## Appendix: Mixed potential and corrosion rate of a metal film in an oxidising slurry

### A.1 System, conventions and result

A tungsten film lies in an acidic ferric nitrate slurry and is connected to no external circuit. The model admits two half reactions at its surface. The metal is oxidised,

$$\mathrm{W}+3\,\mathrm{H_2O}\rightarrow \mathrm{WO_3}+6\,\mathrm{H^+}+6\,e^-,$$

and the ferric ion is reduced,

$$\mathrm{Fe^{3+}}+e^-\rightarrow \mathrm{Fe^{2+}}.$$

Six ferric ions therefore take up the electrons that one metal atom releases.

The potential $E$ of the film is measured against a fixed reference electrode in the slurry. Both partial current densities are counted as positive magnitudes and refer to the same film area. The anodic one, $i_a$, belongs to the oxidation of the metal, and the cathodic one, $i_c$, to the reduction of the oxidant. The net current density $i=i_a-i_c$ is positive when positive charge passes from the film into the slurry. The partial currents obey the Tafel laws

$$i_a(E)=i_{0a}\,e^{(E-E_a)/b_a},\qquad i_c(E)=i_{0c}\,e^{-(E-E_c)/b_c}, \tag{A1}$$

with positive constants $i_{0a}$, $i_{0c}$, $b_a$ and $b_c$. The slopes $b_a$ and $b_c$ are voltages per unit of natural logarithm, so the slope per decade of current is $b\ln 10$. The potentials $E_a$ and $E_c$ are the points at which the laws (A1) take the values $i_{0a}$ and $i_{0c}$. If they are chosen as the equilibrium potentials of the two half reactions, $i_{0a}$ and $i_{0c}$ are the exchange current densities.

The potential at which the isolated film comes to rest is the mixed potential, or corrosion potential, $E_{\rm corr}$. The common value of the two partial currents there is the corrosion current density $i_{\rm corr}$. The result to be derived is

$$E_{\rm corr}=\frac{b_cE_a+b_aE_c+b_ab_c\ln(i_{0c}/i_{0a})}{b_a+b_c}, \tag{A2}$$

$$\ln i_{\rm corr}=\frac{b_a\ln i_{0a}+b_c\ln i_{0c}+E_c-E_a}{b_a+b_c}. \tag{A3}$$

In (A3), and wherever the logarithm of a single current density appears, the current density is first divided by one fixed unit $i_u$, here 1 A/cm². Another choice of $i_u$ adds the same constant to both sides of (A3), because the weights $b_a/(b_a+b_c)$ and $b_c/(b_a+b_c)$ add up to one.

### A.2 First derivation: charge balance and two straight lines

**Charge balance.** The film has no external connection, so charge enters or leaves it through its interface with the slurry. At a steady potential the charge stored on the film is constant. The net current through the interface then vanishes,

$$i_a(E_{\rm corr})=i_c(E_{\rm corr})=i_{\rm corr}. \tag{A4}$$

**Linear form.** Let $x=E_{\rm corr}$ and $y=\ln i_{\rm corr}$. The logarithms of the two laws (A1), taken at the mixed potential, are

$$y=\ln i_{0a}+\frac{x-E_a}{b_a},\qquad y=\ln i_{0c}-\frac{x-E_c}{b_c}. \tag{A5}$$

These are two straight lines in the plane of potential and logarithmic current. The first has the positive slope $1/b_a$ and the second the negative slope $-1/b_c$. Lines of different slope meet in one point, so the mixed potential exists and is unique.

**Solution.** The first equation of (A5) is multiplied by $b_a$ and the second by $b_c$. With the unknowns on the left they become

$$b_a y-x=b_a\ln i_{0a}-E_a, \tag{A6}$$

$$b_c y+x=b_c\ln i_{0c}+E_c. \tag{A7}$$

The sum of (A6) and (A7) no longer contains $x$:

$$(b_a+b_c)\,y=b_a\ln i_{0a}+b_c\ln i_{0c}+E_c-E_a.$$

Division by $b_a+b_c$ gives (A3).

To eliminate $y$ instead, (A7) is multiplied by $b_a$, (A6) is multiplied by $b_c$, and the second product is subtracted from the first. The terms $b_ab_cy$ cancel, and

$$(b_a+b_c)\,x=b_ab_c\ln i_{0c}+b_aE_c-b_ab_c\ln i_{0a}+b_cE_a.$$

The two logarithms combine to $b_ab_c\ln(i_{0c}/i_{0a})$, and division by $b_a+b_c$ gives (A2). This completes the first derivation.

### A.3 Second derivation: relaxation to the minimum of a convex function

This route does not postulate a steady potential. It follows the potential of the isolated film in time, shows where it must end, and finds that end point from an inequality. The corrosion current comes out first and the potential second.

**Equation of motion.** The interface stores charge with a constant differential capacitance $C$ per area. Oxidation leaves electrons in the film and makes its charge more negative. Reduction removes electrons and makes it more positive. The charge $q$ per area on the film therefore obeys $dq/dt=i_c-i_a$, and with $dq=C\,dE$

$$C\,\frac{dE}{dt}=i_c(E)-i_a(E). \tag{A8}$$

**A function that decreases.** Define

$$\Phi(E)=b_a\,i_a(E)+b_c\,i_c(E). \tag{A9}$$

From (A1), $di_a/dE=i_a/b_a$ and $di_c/dE=-i_c/b_c$. Hence

$$\frac{d\Phi}{dE}=i_a-i_c,\qquad \frac{d^2\Phi}{dE^2}=\frac{i_a}{b_a}+\frac{i_c}{b_c}>0. \tag{A10}$$

Equation (A8) is thus $C\,dE/dt=-d\Phi/dE$, and along any motion of the potential

$$\frac{d\Phi}{dt}=\frac{d\Phi}{dE}\,\frac{dE}{dt}=-\frac{(i_a-i_c)^2}{C}\le 0.$$

The potential moves down the slope of a strictly convex function. What remains is to find the minimum of $\Phi$ and to show that the potential reaches it.

**A combination free of the potential.** Let

$$w_a=\frac{b_a}{b_a+b_c},\qquad w_c=\frac{b_c}{b_a+b_c},\qquad w_a+w_c=1,$$

and consider the weighted geometric mean $G=i_a^{\,w_a}\,i_c^{\,w_c}$. The exponent that (A1) contributes to $G$ is

$$w_a\frac{E-E_a}{b_a}-w_c\frac{E-E_c}{b_c}=\frac{(E-E_a)-(E-E_c)}{b_a+b_c}=\frac{E_c-E_a}{b_a+b_c}.$$

The potential $E$ has cancelled. Therefore

$$G=i_{0a}^{\,w_a}\,i_{0c}^{\,w_c}\,\exp\!\left(\frac{E_c-E_a}{b_a+b_c}\right) \tag{A11}$$

is a constant of the system, the same at every potential of the film.

**Lower bound.** At any potential write $i_a=G\,e^{u}$ and $i_c=G\,e^{v}$. The definition of $G$ then requires $w_au+w_cv=0$. The inequality $e^{s}\ge 1+s$ holds for every real $s$, with equality at $s=0$ and nowhere else. Applied to both terms of (A9) it gives

$$\frac{\Phi}{b_a+b_c}=G\,(w_ae^{u}+w_ce^{v})\ge G\,(w_a+w_c+w_au+w_cv)=G. \tag{A12}$$

Equality requires $u=v=0$. The condition $u=0$ means $i_a=G$. Since $i_a(E)$ increases through all positive values, it equals $G$ at one potential $E^*$. There $w_cv=-w_au=0$, so $v=0$ holds as well. The function $\Phi$ thus has its minimum $(b_a+b_c)\,G$ at $E^*$, and both partial currents are equal to $G$ at this point.

**Approach to the minimum.** By strict convexity $d\Phi/dE$ is negative below $E^*$ and positive above it. According to (A8) the potential rises when it is below $E^*$ and falls when it is above. It cannot cross $E^*$, because the right side of (A8) is smooth and $E=E^*$ is itself a solution. The potential is therefore monotonic in time and bounded, and it has a limit. At this limit the right side of (A8) must vanish, since otherwise $dE/dt$ would stay away from zero and the potential would leave every bounded interval. The right side vanishes at $E^*$ alone. Every starting potential thus leads to $E^*$, so that

$$E_{\rm corr}=E^*,\qquad i_{\rm corr}=G. \tag{A13}$$

**Closed forms.** The logarithm of (A11) is

$$\ln i_{\rm corr}=w_a\ln i_{0a}+w_c\ln i_{0c}+\frac{E_c-E_a}{b_a+b_c},$$

which is (A3). The potential follows from $i_a(E^*)=G$, that is, $E_{\rm corr}=E_a+b_a\ln(G/i_{0a})$. With $w_a-1=-w_c$ the logarithm is

$$\ln\frac{G}{i_{0a}}=\frac{b_c\ln(i_{0c}/i_{0a})+E_c-E_a}{b_a+b_c},$$

and hence

$$E_{\rm corr}=\frac{(b_a+b_c)E_a+b_ab_c\ln(i_{0c}/i_{0a})+b_a(E_c-E_a)}{b_a+b_c}.$$

The terms $b_aE_a$ cancel, and (A2) remains. This completes the second derivation.

### A.4 What each route assumes

**Both routes** rest on the following premises.

- The partial currents follow the exponential laws (A1) at every potential that the argument uses. The reverse of each half reaction and any limit set by transport in the slurry are left out.
- No third reaction exchanges electrons with the film, and no other conductor is connected to it.
- The film has one potential, and so has the slurry next to it. Both reactions therefore see the same $E$.
- Both current densities refer to the same area.

**The first route** assumes in addition that the potential is steady. It needs no capacitance and no law of motion. The price is that it identifies the state of zero net current without showing that the film goes there from another potential.

**The second route** replaces the premise of a steady potential by two others: the interface has a constant positive capacitance, and the parameters in (A1) do not change while the potential relaxes. Steadiness is then a conclusion. The value of $C$ does not enter (A2) or (A3); it sets the time scale of the approach.

The routes also use the exponential laws differently. In the first, they turn the charge balance into two linear equations. In the second, they make the weighted geometric mean of the partial currents independent of potential.

Neither route requires $E_a$ and $E_c$ to be equilibrium potentials. If the reference point of the anodic law is moved along its own line, $E_a\to E_a+\delta$ and $i_{0a}\to i_{0a}e^{\delta/b_a}$, the function $i_a(E)$ is unchanged. In the numerator of (A3) the term $b_a\ln i_{0a}$ grows by $\delta$ and $-E_a$ falls by $\delta$, so $i_{\rm corr}$ is unchanged too. In the numerator of (A2) the changes $b_c\delta$ and $-b_c\delta$ cancel in the same way.

### A.5 From corrosion current to metal loss

Let each oxidised atom release $z$ electrons and occupy the volume $\Omega$ in the metal. The current density $i_{\rm corr}$ corresponds to $i_{\rm corr}/(ze)$ atoms oxidised per area and time, where $e$ is the elementary charge. The metal surface therefore recedes at the rate

$$v=\frac{i_{\rm corr}\,\Omega}{z\,e}. \tag{A14}$$

This step assumes that the whole anodic current oxidises the metal and that the attack is uniform. It counts metal consumed. If the oxide stays on the surface, $v$ is not the rate at which the total thickness of metal and oxide changes.

### A.6 A model film

The following parameters are assumed for a model metal film in an oxidising slurry. The numbers derived from them belong to this model and are not measured properties of tungsten.

| Assumed quantity | Value |
|---|---|
| $E_a$ | −0.1 V |
| $E_c$ | 0.7 V |
| $b_a$ | 0.1 V |
| $b_c$ | 0.05 V |
| $i_{0a}$ | 10⁻⁸ A/cm² |
| $i_{0c}$ | 10⁻⁶ A/cm² |
| $C$ | 2 × 10⁻⁵ F/cm² |
| $\Omega$ | 0.016 nm³ |
| $z$ | 6 |

Equation (A2) gives $E_{\rm corr}=$ 0.587 V, and (A3) gives $i_{\rm corr}=$ 9.61 × 10⁻⁶ A/cm². The corrosion current is larger than both $i_{0a}$ and $i_{0c}$. By (A1) the mixed potential then lies above $E_a$ and below $E_c$. From (A14), the metal recedes by 0.0960 nm in 60 s without any mechanical removal.

**Relaxation.** Let $\eta=E-E_{\rm corr}$. Because both partial currents equal $i_{\rm corr}$ at $\eta=0$, the net current density at any other potential is

$$i=i_{\rm corr}\left(e^{\eta/b_a}-e^{-\eta/b_c}\right). \tag{A15}$$

Its slope at $\eta=0$ defines the polarisation resistance for unit area,

$$R_p=\left(\frac{di}{d\eta}\right)^{-1}_{\eta=0}=\frac{b_ab_c}{(b_a+b_c)\,i_{\rm corr}}. \tag{A16}$$

To first order in $\eta$, (A8) becomes $C\,d\eta/dt=-\eta/R_p$. A small displacement therefore decays exponentially with the time constant $\tau=R_pC$. The model film has $R_p=$ 3470 Ω cm² and $\tau=$ 0.0693 s.

For a displacement of any size, separation of variables in (A8) gives the time to pass from $\eta_0$ to a smaller positive $\eta_1$:

$$t=\frac{C}{i_{\rm corr}}\int_{\eta_1}^{\eta_0}\frac{d\eta}{e^{\eta/b_a}-e^{-\eta/b_c}}. \tag{A17}$$

From $\eta_0=$ 0.05 V to $\eta_1=$ 0.001 V the model film takes 0.286 s.

**Stronger oxidant.** Suppose that a change of slurry multiplies $i_{0c}$ by a factor $k$, while $E_c$, $b_c$ and the anodic parameters stay fixed. Equations (A2) and (A3) give

$$\frac{i_{\rm corr}'}{i_{\rm corr}}=k^{\,b_c/(b_a+b_c)},\qquad E_{\rm corr}'-E_{\rm corr}=\frac{b_ab_c}{b_a+b_c}\ln k. \tag{A18}$$

For $k=$ 10 the corrosion current of the model film grows by a factor of 2.15, and its potential rises by 0.0768 V. The rise in potential slows the reduction and speeds up the oxidation until the two are equal again. This is why the corrosion current grows by less than the factor $k$.

**Faster oxidation under abrasion.** Suppose instead that abrasion multiplies $i_{0a}$ by $k$ at fixed $E_a$ and $b_a$, uniformly over the film, and that the potential has become steady again. Then

$$\frac{i_{\rm corr}''}{i_{\rm corr}}=k^{\,b_a/(b_a+b_c)},\qquad E_{\rm corr}''-E_{\rm corr}=-\frac{b_ab_c}{b_a+b_c}\ln k. \tag{A19}$$

With the same $k$ the corrosion current grows by a factor of 4.64, and the potential falls by 0.0768 V. If one of the two prefactors has increased and all other parameters of (A1) are unchanged, the sign of the potential shift thus tells which one it is.

If both prefactors are multiplied by $k$, the two potential shifts cancel. The two current factors multiply to $k$, because their exponents add up to one. The film then corrodes $k$ times as fast at an unchanged mixed potential.

The film potential $E$ is the horizontal axis of the plot, which shows the partial current densities (A1) before and after multiplication by $k=$ 10, with all other parameters fixed at the values in the table. Each crossing of an anodic with a cathodic line gives a mixed potential and its corrosion current density. Compared with the crossing of $i_a$ and $i_c$, that of $i_a$ and $k\,i_c$ lies at a higher potential, that of $k\,i_a$ and $i_c$ at a lower one, and that of $k\,i_a$ and $k\,i_c$ directly above it.

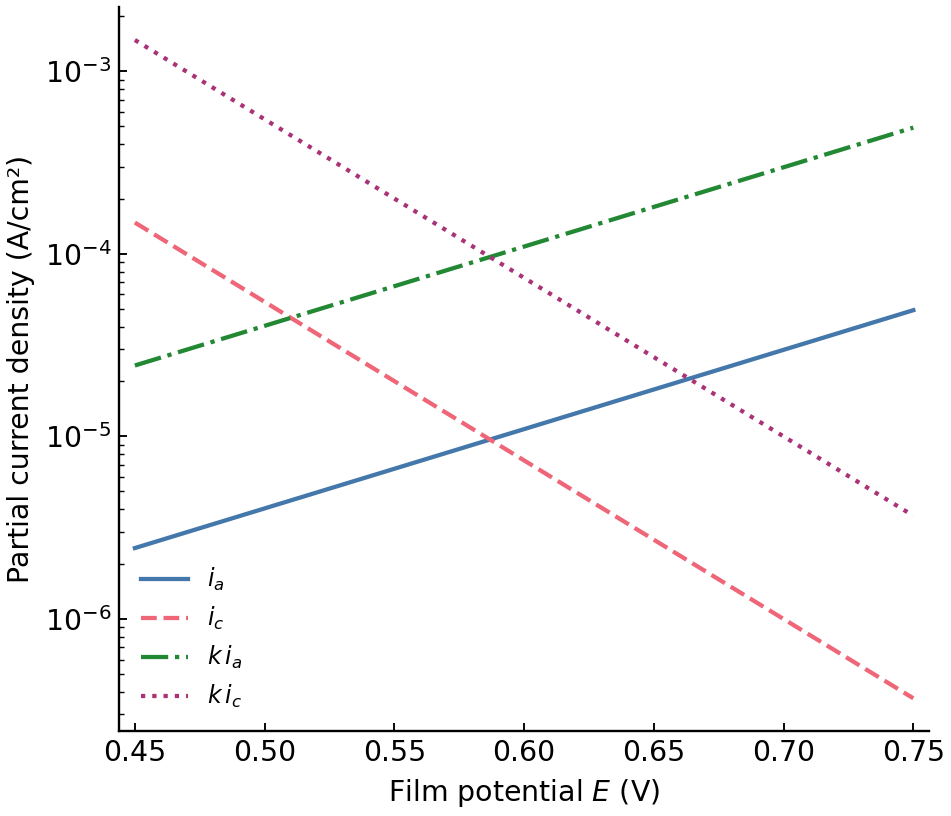

